\section*{The quadratic SCF energy error and its cubic correction}

An SCF run stopped at gradient norm $\epsilon$ leaves an error of order $\epsilon^2$ in the energy and of order $\epsilon$ in the density. The formula behind this statement assumes that the energy is a quadratic form in the remaining orbital rotation. This page derives the next term and bounds it.

\subsection*{Conventions}

We use closed-shell Hartree--Fock theory, atomic units, real orthonormal orbitals and integrals $(pq|rs)$ in Mulliken notation. Indices $i,j,k$ are occupied, $a,b,c$ virtual and $p,q,r,s$ general. With $h$ the core Hamiltonian and $P$ the density matrix of one spin, the electronic energy is
\begin{equation}
E=2\,\mathrm{tr}(hP)+\mathrm{tr}(P\,G[P]),\qquad
G[P]_{pq}=\sum_{rs}\bigl[2(pq|rs)-(pr|qs)\bigr]P_{rs}.
\end{equation}
Our basis is the set of canonical orbitals $C$ of a stationary point with density $P_0$ and energy $E_0$, so $F=h+G[P_0]$ is diagonal with entries $e_p$. The current orbitals are $C\exp(\kappa)$, where $\kappa_{ai}=-\kappa_{ia}=x_{ai}$ and the other blocks vanish. We write the real angles as a vector $x$ with Euclidean norm $|x|$, or as a virtual-by-occupied matrix $X$. Matrix norms $\|\cdot\|$ are Frobenius norms.

\subsection*{Where the assumption enters}

For symmetric matrices, $\mathrm{tr}(S\,G[T])=\mathrm{tr}(T\,G[S])$. With $\Delta=P-P_0$ this gives, before any expansion,
\begin{equation}\label{eq:diff}
E-E_0=2\,\mathrm{tr}(F\Delta)+\mathrm{tr}(\Delta\,G[\Delta]).
\end{equation}
Expanding $P=e^{\kappa}P_0e^{-\kappa}$ in nested commutators gives $\Delta=\Delta_1+\Delta_2+\Delta_3+O(x^4)$. With the occupied block first,
\begin{equation}
\Delta_1=\begin{pmatrix}0&X^T\\X&0\end{pmatrix},\qquad
\Delta_2=\begin{pmatrix}-X^TX&0\\0&XX^T\end{pmatrix},\qquad
\Delta_3=-\tfrac23\Delta_1^3.
\end{equation}
Since $\Delta_1$ and $\Delta_3$ have zero diagonal blocks, $\mathrm{tr}(F\Delta_1)=\mathrm{tr}(F\Delta_3)=0$. The expansion therefore starts at second order:
\begin{equation}
E_2(x)=2\,\mathrm{tr}(F\Delta_2)+\mathrm{tr}(\Delta_1G[\Delta_1])=2x^TMx,
\end{equation}
\begin{equation}
M_{ai,bj}\equiv(A+B)_{ai,bj}=(e_a-e_i)\delta_{ab}\delta_{ij}+4(ai|bj)-(ab|ij)-(aj|bi).
\end{equation}
We take $M$ to be positive definite, with lowest eigenvalue $\lambda$. The assumption under study is that the expansion can be cut off at $E_2$.

\subsection*{The first correction}

At third order, Eq.~\eqref{eq:diff} leaves the cross term between $\Delta_1$ and $\Delta_2$:
\begin{equation}
\begin{aligned}
E_3(x)&=2\,\mathrm{tr}(\Delta_2G[\Delta_1])\\
&=4\sum_{ck}x_{ck}\Bigl\{\sum_{abi}x_{ai}x_{bi}\bigl[2(ab|ck)-(ac|bk)\bigr]
-\sum_{aij}x_{ai}x_{aj}\bigl[2(ij|ck)-(ic|jk)\bigr]\Bigr\}.
\end{aligned}
\end{equation}

The run is stopped on the gradient, so we must eliminate $x$. Let $F'$ be the current Fock matrix in the current orbitals. The derivative of $E$ with respect to a further rotation is $g_{ai}=4F'_{ai}$, and we define $\epsilon=|g|$. To first order in $\delta\kappa$,
\begin{equation}
e^{\kappa+\delta\kappa}=e^{\kappa}\bigl(1+\delta\kappa-\tfrac12[\kappa,\delta\kappa]+O(\kappa^2\delta\kappa)\bigr).
\end{equation}
The commutator is block diagonal and leaves $P$ unchanged, while the remainder multiplies a gradient of order $x$. Hence $g$ agrees with $\partial E/\partial x$ through second order, $g=4Mx+\nabla E_3(x)+O(x^3)$. Inverting,
\begin{equation}\label{eq:shift}
x=y-\tfrac14M^{-1}\nabla E_3(y)+O(\epsilon^3),\qquad y=\tfrac14M^{-1}g.
\end{equation}
The shift from $y$ to $x$ changes $E_2$ at third order by $-y^T\nabla E_3(y)$, which equals $-3E_3(y)$ by Euler's theorem for homogeneous functions. Adding $E_3(y)$ gives
\begin{equation}\label{eq:result}
E-E_0=\tfrac18\,g^TM^{-1}g-2E_3(y)+O(\epsilon^4).
\end{equation}
At fixed gradient the cubic correction thus has the opposite sign and twice the size of the one at fixed angles.

The density error remains of first order: $\|\Delta\|=\sqrt2\,|x|+O(x^3)$, because $\mathrm{tr}(\Delta_1\Delta_2)=0$. A spin-free one-electron property with real symmetric matrix $W$ is in error by $2\,\mathrm{tr}(W\Delta)=4\sum_{ai}W_{ai}y_{ai}+O(\epsilon^2)$.

\subsection*{A bound on the correction}

Let $\Gamma$ be the maximum of $|\mathrm{tr}(S\,G[T])|$ over symmetric matrices of unit norm, with $S$ traceless and block diagonal and $T$ having zero diagonal blocks. From $\|\Delta_1\|=\sqrt2\,|x|$ and $\|\Delta_2\|\le\sqrt2\,|x|^2$ we get $|E_3|\le4\Gamma|x|^3$. The product rule similarly gives $|\nabla E_3|\le12\Gamma|x|^2$. Since $|y|\le\epsilon/(4\lambda)$ and $E_2(y)\ge2\lambda|y|^2$, the relative corrections in Eqs.~\eqref{eq:result} and \eqref{eq:shift} obey
\begin{equation}
\frac{|2E_3(y)|}{E_2(y)}\le\eta,\qquad
\frac{|M^{-1}\nabla E_3(y)|}{4|y|}\le\tfrac34\eta,\qquad
\eta=\frac{\Gamma\epsilon}{\lambda^2}.
\end{equation}
A system with one occupied orbital 1 and one virtual orbital 2 attains both bounds. There $M=\lambda$, $E_3=4wx^3$ with $w=(22|21)-(11|21)$, and $\Gamma=|w|$, so that
\begin{equation}
E-E_0=\frac{g^2}{8\lambda}\Bigl(1-\frac{wg}{\lambda^2}\Bigr)+O(g^4).
\end{equation}

\subsection*{Size for a model of H$_2$O in cc-pVDZ}

With $10$ electrons in $24$ spherical basis functions there are $5$ occupied and $19$ virtual orbitals, hence $n=95$ angles. We take a model of these dimensions with the assumed values $\lambda=0.3\,E_h$ and $\Gamma=2\,E_h$, where $E_h$ is the hartree. The numbers below belong to this model and are not computed properties of water.

The run stops at the threshold $\tau=1 \times 10^{-4}\,E_h$. If $\tau$ limits the norm of $g$, then $\epsilon\le\tau$. If it limits the largest component, then $\epsilon\le\sqrt n\,\tau$. The table gives upper bounds for both criteria.

\begin{center}
\begin{tabular}{llcc}
\hline
Quantity & Bound & Norm & Largest component\\
\hline
Gradient norm ($E_h$) & $\epsilon$ & $1.0 \times 10^{-4}$ & $9.7 \times 10^{-4}$\\
Quadratic energy error ($E_h$) & $\epsilon^2/(8\lambda)$ & $4.2 \times 10^{-9}$ & $4.0 \times 10^{-7}$\\
Cubic correction ($E_h$) & $\Gamma\epsilon^3/(8\lambda^3)$ & $9.3 \times 10^{-12}$ & $8.6 \times 10^{-9}$\\
Ratio of cubic to quadratic & $\eta$ & $0.0022$ & $0.022$\\
Leading density error $\|\Delta\|$ & $\sqrt2\,\epsilon/(4\lambda)$ & $1.2 \times 10^{-4}$ & $0.0011$\\
Its first relative correction & $3\eta/4$ & $0.0017$ & $0.016$\\
\hline
\end{tabular}
\end{center}

In the model, the cubic term changes the energy error by at most $0.22$\,\% under the norm criterion and $2.2$\,\% under the component criterion. It is small against the quadratic term whenever $\epsilon\ll\lambda^2/\Gamma$. At $\epsilon=\tau$ and the same $\Gamma$, the bound $\eta$ reaches one when the lowest eigenvalue falls to $\lambda=\sqrt{\Gamma\tau}=0.014\,E_h$.

The lowest eigenvalue $\lambda$ is varied in the figure, which shows the bounds on the quadratic and cubic energy terms for both criteria at fixed $\Gamma=2\,E_h$ and $\tau=1 \times 10^{-4}\,E_h$. As $\lambda$ falls, the cubic bound grows as $\lambda^{-3}$ and the quadratic one only as $\lambda^{-1}$, so they cross, with $\eta=1$, at $\lambda=0.014\,E_h$ under the norm criterion and already at $0.044\,E_h$ under the component criterion. Near and below the crossing, the bound no longer guarantees that the cubic correction is small.

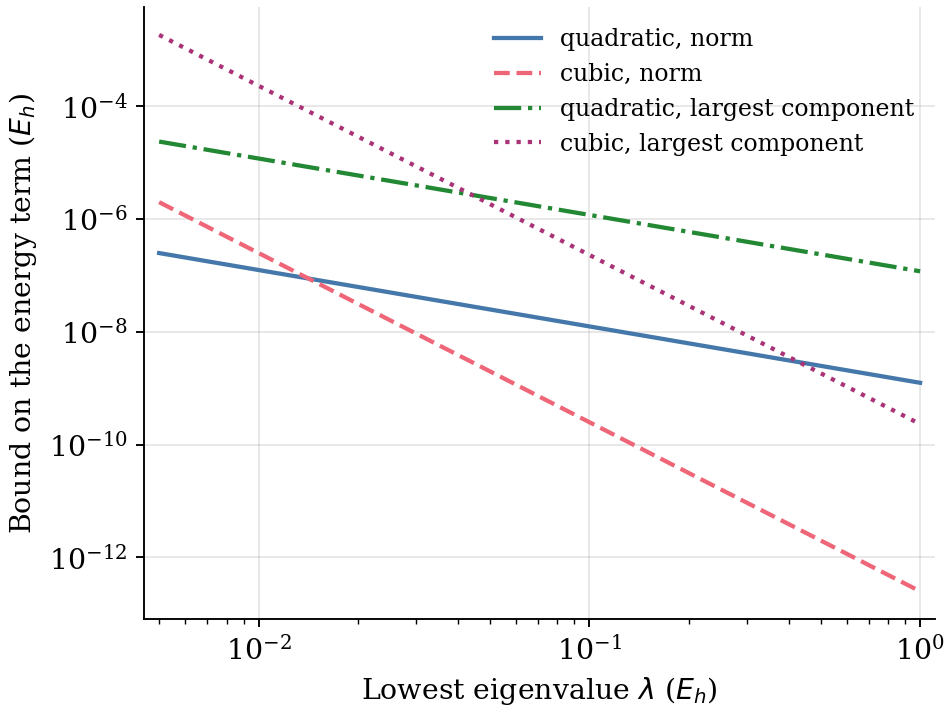

